# Bragg's law at a fixed angle: where do the energy-dispersive and time-of-flight formulas, and their resolution, come from?

## Question

I learned Bragg's law with a fixed wavelength and a scanned angle. In my pressure-cell set-up nothing moves: a white X-ray beam hits the sample, a Ge detector sits at $2\theta$ = 6°, and the lines of the NaCl pressure marker appear on an energy axis. My notes say that $E\,d\sin\theta$ = 6.199 keV Å, that the neutron version is a flight time proportional to $L\,d\sin\theta$, and that the resolution is

$$\left(\frac{\delta d}{d}\right)^2=\left(\frac{\delta E}{E}\right)^2+(\cot\theta\;\delta\theta)^2,$$

with $\delta t/t$ and $\delta L/L$ taking the place of $\delta E/E$ for neutrons.

How does all this follow from the reciprocal lattice? Why do the squares add, and where does the cotangent come from? Is $\delta\theta$ the spread of $\theta$ or of $2\theta$, and are the widths standard deviations or full widths at half maximum? Finally, what line positions and widths should I expect for NaCl, and how well do they fix the pressure?

## Answer

Diffraction fixes the product of the wavenumber, the plane spacing and $\sin\theta$. At a fixed angle, a measurement of the wavenumber is therefore a measurement of the spacing. The photon energy and the neutron flight time are two ways of measuring the wavenumber, and the resolution formula is the variance of the spacing inferred from them.

### 1. Premises and conventions

1. **Scattering.** Each particle is scattered once and elastically. The incoming and outgoing waves of one event are plane waves, and the wavelength inside the sample is taken equal to that in vacuum.
2. **Sample.** The sample is a powder of rigid, periodic grains in all orientations. All grains have the same lattice, and we take the limit of many cells per grain.
3. **Particles.** A photon of wavenumber $k$ has energy $E=\hbar ck$. A neutron is nonrelativistic, with $m_nv=\hbar k$, and flies freely from the source to the sample and from the sample to the detector.
4. **Errors.** Among the events counted in one line, the errors in energy, time, path length and angle have zero mean and finite variance. They are mutually uncorrelated unless stated otherwise, and small enough to be kept to first order. Section 4 gives the conditions for this.

The wavenumber is $k=2\pi/\lambda$. The angle between the incoming wavevector $\mathbf k$ and the outgoing wavevector $\mathbf k'$ is $2\theta$, with $0<\theta<\pi/2$, and angles in formulas are in radians. The direct and reciprocal bases obey $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$.

For any quantity $x$, the symbol $\Delta x$ is the deviation in a single event. The symbol $\delta x=\langle(\Delta x)^2\rangle^{1/2}$ is its **standard deviation**, with the average taken over the counted events.

### 2. From the lattice to the Bragg condition

Let $\rho(\mathbf r)$ be the density of scattering length, which for X-rays is taken proportional to the electron density and for neutrons is that of the nuclei. A wave scattered at $\mathbf r$ carries the phase factor $e^{i\mathbf k\cdot\mathbf r}$ of the incident wave and the factor $e^{-i\mathbf k'\cdot\mathbf r}$ from its path to the distant detector. By premise 1 these contributions add, so the amplitude is proportional to

$$\Psi(\mathbf Q)=\int\rho(\mathbf r)\,e^{-i\mathbf Q\cdot\mathbf r}\,d^3r,\qquad \mathbf Q=\mathbf k'-\mathbf k .$$

Take a grain of $M\times M\times M$ cells with origins at $\mathbf R=m_1\mathbf a_1+m_2\mathbf a_2+m_3\mathbf a_3$. Since $\rho$ is the same in every cell, the integral factorises:

$$\Psi(\mathbf Q)=S(\mathbf Q)\prod_{j=1}^{3}\;\sum_{m_j=0}^{M-1}e^{-im_j\varphi_j},\qquad \varphi_j=\mathbf Q\cdot\mathbf a_j .$$

Here the structure factor $S$ is the same integral taken over one cell. Each sum is a geometric series, with squared modulus

$$\left|\sum_{m=0}^{M-1}e^{-im\varphi}\right|^2=\frac{\sin^2(M\varphi/2)}{\sin^2(\varphi/2)} .$$

This equals $M^2$ when $\varphi$ is a multiple of $2\pi$ and falls to zero a distance $2\pi/M$ away. At any other fixed $\varphi$ it stays below the bound $1/\sin^2(\varphi/2)$, which does not grow with $M$. In the limit of many cells the intensity therefore concentrates where all three $\varphi_j$ are multiples of $2\pi$, that is, at

$$\mathbf Q=\mathbf G=n_1\mathbf b_1+n_2\mathbf b_2+n_3\mathbf b_3 ,\tag{1}$$

with integer indices $n_1,n_2,n_3$. This is the Laue condition. It produces a line provided that $S(\mathbf G)\neq0$.

**The length of $\mathbf G$.** For every lattice vector, $\mathbf G\cdot\mathbf R$ is a multiple of $2\pi$. All lattice points therefore lie on the planes $\mathbf G\cdot\mathbf r=2\pi m$ with integer $m$. These planes are normal to $\mathbf G$, and going from one to the next takes a displacement

$$d=\frac{2\pi}{|\mathbf G|}\tag{2}$$

along the normal. A common factor of the indices is kept in $\mathbf G$. Thus $d_{200}$ is half of $d_{100}$, and no separate order of reflection appears.

**The length of $\mathbf Q$.** Elastic scattering means $|\mathbf k'|=|\mathbf k|=k$, so

$$Q^2=2k^2(1-\cos2\theta)=4k^2\sin^2\theta .$$

Condition (1) requires both the directions and the lengths of $\mathbf Q$ and $\mathbf G$ to agree. The beam and the detector fix the direction of $\mathbf Q$, and by premise 2 the powder contains grains whose $\mathbf G$ points that way. Equating the lengths gives $2k\sin\theta=2\pi/d$, or

$$k\,d\sin\theta=\pi .\tag{3}$$

With $k=2\pi/\lambda$ this is Bragg's law, $\lambda=2d\sin\theta$. Read at fixed $\theta$, it says that each spacing $d$ selects one wavenumber from the white beam.

### 3. Two ways of reading the wavenumber

**Photons.** Put $k=E/(\hbar c)$ into (3) and use $\pi\hbar=h/2$:

$$\boxed{E\,d\sin\theta=\frac{hc}{2}}\tag{4}$$

The constant on the right is 6.199 keV Å. By (2), the energy of a line is proportional to $|\mathbf G|$, so the energy axis is a linear radial axis in reciprocal space. Its scale factor is proportional to $1/\sin\theta$, and ratios of line energies are independent of the angle. A source that covers the energies from $E_{\min}$ to $E_{\max}$ gives access to the spacings

$$\frac{hc}{2E_{\max}\sin\theta}\le d\le\frac{hc}{2E_{\min}\sin\theta}.$$

**Neutrons.** Let a neutron leave a pulsed source at time zero, travel a distance $L_1$ to the sample, and then a distance $L_2$ to the detector. Elastic scattering leaves its speed unchanged. It therefore arrives at $t=L/v$, where $L=L_1+L_2$ is the **total** flight path. With $v=\hbar k/m_n$ and $k=\pi/(d\sin\theta)$ from (3),

$$t=\frac{m_nL}{\hbar k}=\frac{m_nL\,d\sin\theta}{\pi\hbar},$$

which is

$$\boxed{t=\frac{2m_n}{h}\,L\,d\sin\theta}\tag{5}$$

With the constants inserted, the flight time in microseconds is 505.6 times $L\,d\sin\theta$, for $L$ in metres and $d$ in ångströms. The time axis is linear in $d$: large spacings arrive late, whereas in the X-ray spectrum they lie at low energy.

### 4. The error of a single event

Every event obeys (4) or (5) with its own true angle, path and energy or time. The analysis uses the recorded energy or time together with the nominal geometry, and so assigns to the event an apparent spacing $d_{\rm app}$. We define the resolution $\delta d/d$ as the standard deviation of

$$u=\frac{d_{\rm app}-d}{d}$$

for a sample with one sharp spacing $d$. From here on, $\theta$ and $L$ denote the nominal values, and $E$ and $t$ the line positions that (4) and (5) give for them.

**Photons.** Suppose a photon is scattered with the true Bragg angle $\theta+\Delta\theta$. Its true energy and the spacing assigned to it are

$$E_{\rm true}=\frac{hc}{2d\sin(\theta+\Delta\theta)},\qquad d_{\rm app}=\frac{hc}{2(E_{\rm true}+\Delta E)\sin\theta},$$

where $\Delta E$ is the error of the detector reading. Eliminating $hc/2$ between the two gives

$$\frac{d_{\rm app}}{d}=\frac{E_{\rm true}}{E_{\rm true}+\Delta E}\;\frac{\sin(\theta+\Delta\theta)}{\sin\theta}.\tag{6}$$

The addition theorem turns the angular factor into

$$\frac{\sin(\theta+\Delta\theta)}{\sin\theta}=\cos\Delta\theta+\cot\theta\,\sin\Delta\theta=1+\cot\theta\,\Delta\theta-\tfrac12(\Delta\theta)^2+\dots$$

This is the origin of the cotangent: it is the fractional change of $\sin\theta$ per unit change of $\theta$. The first factor in (6) is $1-\Delta E/E$ to first order, because replacing $E_{\rm true}$ by $E$ in the small term changes it at second order. Multiplying the two factors gives

$$u=-\frac{\Delta E}{E}+\cot\theta\;\Delta\theta .\tag{7}$$

Dropping the products and powers of the two terms requires $|\Delta E|/E\ll1$ and $|\Delta\theta|\cot\theta\ll1$. The quadratic term of the angular factor has, relative to the linear one, the magnitude $\tfrac12|\Delta\theta|\tan\theta$, so we also require $|\Delta\theta|\tan\theta\ll1$. These three inequalities are the meaning of "small" in premise 4.

**Neutrons.** Suppose a neutron has the true angle $\theta+\Delta\theta$ and the true path $L+\Delta L$. Its recorded time differs from its true flight time by $\Delta t$, which includes both its moment of departure within the pulse and the error of the clock. Then

$$t_{\rm true}=\frac{2m_n}{h}(L+\Delta L)\,d\sin(\theta+\Delta\theta),\qquad d_{\rm app}=\frac{h\,(t_{\rm true}+\Delta t)}{2m_nL\sin\theta},$$

and therefore

$$\frac{d_{\rm app}}{d}=\frac{t_{\rm true}+\Delta t}{t_{\rm true}}\;\frac{L+\Delta L}{L}\;\frac{\sin(\theta+\Delta\theta)}{\sin\theta}.$$

For $|\Delta t|/t\ll1$, $|\Delta L|/L\ll1$ and the same conditions on the angle, this becomes

$$u=\frac{\Delta t}{t}+\frac{\Delta L}{L}+\cot\theta\;\Delta\theta .\tag{8}$$

### 5. Why the squares add

Both (7) and (8) have the form $u=\sum_i g_i\,\Delta x_i$ with constant coefficients $g_i$. The errors have zero mean, so $\langle u\rangle=0$ and the line is centred on the true spacing to this order. Squaring and averaging gives

$$\langle u^2\rangle=\sum_i g_i^2(\delta x_i)^2+2\sum_{i<j}g_ig_j\langle\Delta x_i\,\Delta x_j\rangle .\tag{9}$$

For uncorrelated errors the second sum vanishes, and the signs of the coefficients drop out. For energy-dispersive diffraction the result is

$$\boxed{\left(\frac{\delta d}{d}\right)^2=\left(\frac{\delta E}{E}\right)^2+(\cot\theta\;\delta\theta)^2}\tag{10}$$

and for time-of-flight diffraction it is

$$\boxed{\left(\frac{\delta d}{d}\right)^2=\left(\frac{\delta t}{t}\right)^2+\left(\frac{\delta L}{L}\right)^2+(\cot\theta\;\delta\theta)^2}\tag{11}$$

No assumption about the shapes of the error distributions has entered.

**Which angle.** The quantity $\delta\theta$ is the spread of the Bragg angle. If the collimation admits a spread $\delta(2\theta)$ of the scattering angle, then $\delta\theta=\tfrac12\,\delta(2\theta)$.

**Which energy width.** The quantity $\delta E$ in (10) is the response of the detector to photons of one energy. The diffraction line is wider than that. The recorded energy and $d_{\rm app}$ have a constant product, so their relative widths agree to first order, and the line has the standard deviation $E\,\delta d/d$ on the energy axis.

**Standard deviations or full widths.** Suppose in addition that the errors are independent and Gaussian. A Gaussian error has the Fourier transform $\langle e^{iq\Delta x}\rangle=e^{-q^2(\delta x)^2/2}$, and for independent errors the average of a product is the product of the averages. Hence

$$\langle e^{iqu}\rangle=\exp\left[-\frac{q^2}{2}\sum_i g_i^2(\delta x_i)^2\right],$$

so $u$ is Gaussian too. A Gaussian of standard deviation $\sigma$ falls to half its height at $\pm\sigma\sqrt{2\ln2}$ from its centre. Its full width at half maximum (FWHM) is thus $\sqrt{8\ln2}\,\sigma$, or 2.355 standard deviations. Multiplying (10) or (11) by $8\ln2$ shows that, for such errors, the same equations hold with every width read as a FWHM. The FWHM of an X-ray line is then

$$\Gamma=\sqrt{8\ln2}\;E\,\frac{\delta d}{d}.\tag{12}$$

The rule for full widths does not carry over to arbitrary shapes. Two independent errors, each uniform over a full width $W$, add to give the triangular distribution $(W-|u|)/W^2$ for $|u|\le W$. Its variance is $W^2/6$, the sum of the two variances $W^2/12$. Its FWHM, however, is $W$ instead of $W\sqrt{2}$.

**Correlated errors.** If path and angle are correlated, (9) adds the term $2\cot\theta\,\langle\Delta L\,\Delta\theta\rangle/L$ to the right side of (11). Take a point sample, a parallel incident beam and a thin detector shaped so that the product of the path and the sine of the Bragg angle is constant across it. Then $\Delta L/L=-\cot\theta\,\Delta\theta$ in every event. The two geometric terms in (8) cancel, leaving $\delta d/d=\delta t/t$.

### 6. How the resolution depends on the angle

**Neutrons.** Substituting (5) into (11) gives

$$\left(\frac{\delta d}{d}\right)^2=\left(\frac{h\,\delta t}{2m_nL\,d\sin\theta}\right)^2+\left(\frac{\delta L}{L}\right)^2+(\cot\theta\;\delta\theta)^2 .$$

Hold $\delta t$, $\delta L$ and $\delta\theta$ fixed. A longer path then reduces the first two terms, and a larger angle reduces the first and the third. Within the conditions of section 4, the resolution improves steadily towards backscattering.

**Photons.** Here we need a model of the detector. Let a photon deposit all its energy in a semiconductor and create $N_p$ electron–hole pairs. The mean number is $E/w$, which defines the energy per pair $w$. The variance is $FE/w$, which defines the Fano factor $F$. We take both $w$ and $F$ to be constants.

The recorded energy is $wN_p$ plus independent electronic noise of zero mean and standard deviation $\sigma_e$. The variances add as in (9):

$$(\delta E)^2=w^2\,\frac{FE}{w}+\sigma_e^2=FwE+\sigma_e^2 .\tag{13}$$

The reading error has zero mean at every true energy, so it is uncorrelated with $\Delta\theta$, as premise 4 demands. Equation (10) becomes

$$\left(\frac{\delta d}{d}\right)^2=\frac{\sigma_e^2}{E^2}+\frac{Fw}{E}+(\cot\theta\;\delta\theta)^2 .\tag{14}$$

At a fixed angle, the relative width thus decreases with line energy towards the floor $\cot\theta\,\delta\theta$.

For one given spacing, raising the angle lowers this floor, but it also moves the line to lower energy, where the detector terms are larger. To find the balance, write $s=\sin\theta$, insert $E=hc/(2ds)$ and use $\cot^2\theta=1/s^2-1$:

$$\left(\frac{\delta d}{d}\right)^2=As^2+Bs+(\delta\theta)^2\left(\frac1{s^2}-1\right),$$

$$A=\left(\frac{2d\,\sigma_e}{hc}\right)^2,\qquad B=\frac{2d\,Fw}{hc}.$$

At fixed $\delta\theta$, the derivative with respect to $s$ is $2\left[As-(\delta\theta)^2/s^3\right]+B$. It vanishes when

$$As^4+\frac{Bs^3}{2}=(\delta\theta)^2 .\tag{15}$$

The left side rises monotonically from zero, so there is one positive root, and it lies below 1 if $A+B/2>(\delta\theta)^2$. The second derivative, $2\left[A+3(\delta\theta)^2/s^4\right]$, is positive, so the root is a minimum. Since $A$ and $B$ grow with $d$, a larger spacing has a smaller best angle.

### 7. A cubic crystal as a pressure marker

For a cubic cell of edge $a$, the vectors $\mathbf b_j$ are orthogonal and have length $2\pi/a$. Equations (2) and (4) then give

$$d=\frac{a}{\sqrt{n_1^2+n_2^2+n_3^2}},\qquad E=\frac{hc\,\sqrt{n_1^2+n_2^2+n_3^2}}{2a\sin\theta}.\tag{16}$$

In the rock-salt structure, Na occupies the positions $(0,0,0)$, $(\tfrac12,\tfrac12,0)$, $(\tfrac12,0,\tfrac12)$ and $(0,\tfrac12,\tfrac12)$, in units of $a$. The Cl sites are the same four shifted by $(\tfrac12,0,0)$. Treating the cell as a sum of atoms with scattering amplitudes $f_{\rm Na}$ and $f_{\rm Cl}$, we find

$$S=\left[1+(-1)^{n_1+n_2}+(-1)^{n_1+n_3}+(-1)^{n_2+n_3}\right]\left[f_{\rm Na}+(-1)^{n_1}f_{\rm Cl}\right].$$

The first bracket is 4 if the indices are all even or all odd. For mixed parity, two of the three index sums are odd and the bracket is zero. In order of increasing energy, the first six lines are therefore 111, 200, 220, 311, 222 and 400.

Now add the premises that the pressure $p$ is hydrostatic and that the marker is linearly elastic at constant temperature. By cubic symmetry the three normal strains have a common value $\varepsilon$, the fractional change of $a$. Hooke's law reads $-p=C_{11}\varepsilon+2C_{12}\varepsilon$. With $C=C_{11}+2C_{12}$, every spacing is multiplied by $1+\varepsilon=1-p/C$. At an unchanged angle, (4) gives

$$E(p)=\frac{E(0)}{1-p/C},\qquad p=C\left[1-\frac{E(0)}{E(p)}\right].\tag{17}$$

The value of the angle has cancelled from the pressure.

Let each of the two lines contain $N$ independent counts and no background. The variance of a mean of $N$ such counts is that of one count divided by $N$, so each centroid has the relative standard deviation $(\delta d/d)/\sqrt N$. The relative variances of the two centroids add in their ratio. To lowest order in the strain, and with $C$ treated as known,

$$\delta p=C\sqrt{\frac{2}{N}}\;\frac{\delta d}{d}.\tag{18}$$

A drift $\Delta\theta_{\rm dr}$ of the angle between the two measurements is shared by all counts of the second one, so averaging does not reduce it. It multiplies $E(0)/E(p)$ by $1+\cot\theta\,\Delta\theta_{\rm dr}$. To the same order, (17) then returns a pressure that is wrong by

$$\Delta p=-C\cot\theta\;\Delta\theta_{\rm dr}.\tag{19}$$

### 8. Numerical illustration: NaCl at $2\theta$ = 6° with a Ge detector

For NaCl at 300 K we use the compiled values $a$ = 5.64 Å (Wikipedia), and $C_{11}$ = 49.5 GPa and $C_{12}$ = 13.11 GPa (Wang et al. 2016). We take these as the lattice constant at zero pressure and the elastic constants in (17).

The Ge detector is represented by the model (13), with the assumed parameters $w$ = 3 eV, $F$ = 0.12 and $\sigma_e$ = 50 eV. The collimation has an assumed standard deviation $\delta(2\theta)$ = 0.02°, and the errors are taken to be independent and Gaussian. The line positions below follow from the compiled lattice constant, while all widths and uncertainties belong to this model instrument.

At this angle, (4) gives $E\,d$ = 118.5 keV Å. The angular spread is $\delta\theta$ = 1.75 × 10⁻⁴ rad and $\cot\theta$ = 19.08, so the angular term is $\cot\theta\,\delta\theta$ = 0.333 % for every line. Equations (16), (13), (10) and (12) give:

| Line | $d$ (Å) | $E$ (keV) | $\delta E/E$ (%) | $\delta d/d$ (%) | FWHM $\Gamma$ (eV) |
|---|---|---|---|---|---|
| 111 | 3.26 | 36.4 | 0.343 | 0.478 | 410 |
| 200 | 2.82 | 42.0 | 0.316 | 0.459 | 454 |
| 220 | 1.99 | 59.4 | 0.260 | 0.423 | 591 |
| 311 | 1.70 | 69.7 | 0.238 | 0.410 | 672 |
| 222 | 1.63 | 72.8 | 0.233 | 0.406 | 696 |
| 400 | 1.41 | 84.0 | 0.215 | 0.397 | 785 |

The quantities $\delta E/E$, $\delta\theta\cot\theta$ and $\delta\theta\tan\theta$ are all below 1 %, in keeping with the conditions of section 4. The detector term exceeds the angular term for the 111 line and is the smaller of the two from the 200 line onwards. The closest pair, 311 and 222, is separated by 3.10 keV, which is 4.4 times the FWHM of the 222 line.

For the 200 line, (15) puts the best angle at $2\theta$ = 7.36°. There $\delta d/d$ would be 0.447 %, against 0.459 % at the angle in use.

The resolution $\delta d/d$ of the 200 line is plotted against $2\theta$ together with the two terms of (10), with the detector parameters and $\delta(2\theta)$ = 0.02° held fixed. The angular term dominates at small angles, while the detector term takes over at larger ones because the line moves to lower energy. Added in squares, they give a shallow minimum at 7.36°, so the setting of 6° loses little resolution.

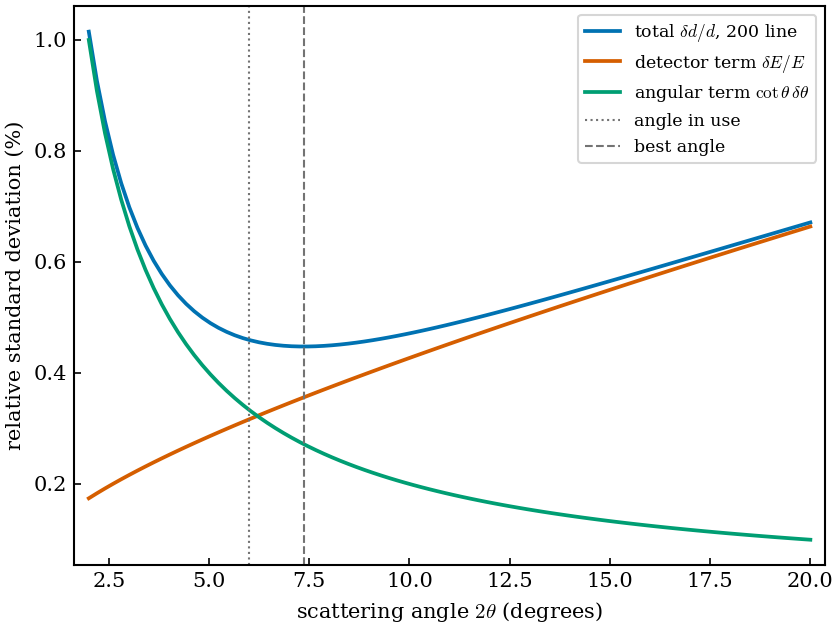

The elastic constants give $C$ = 75.7 GPa. In the linear elastic model, a pressure of 0.5 GPa raises the 200 line by 279 eV, which is less than its FWHM of 454 eV. With $N$ = 10000 counts in each of the two lines, (18) nevertheless gives a statistical uncertainty of 4.9 MPa. By (19), an increase of the scattering angle $2\theta$ by 0.001° between the two measurements lowers the inferred pressure by 13 MPa, which is more than that statistical uncertainty.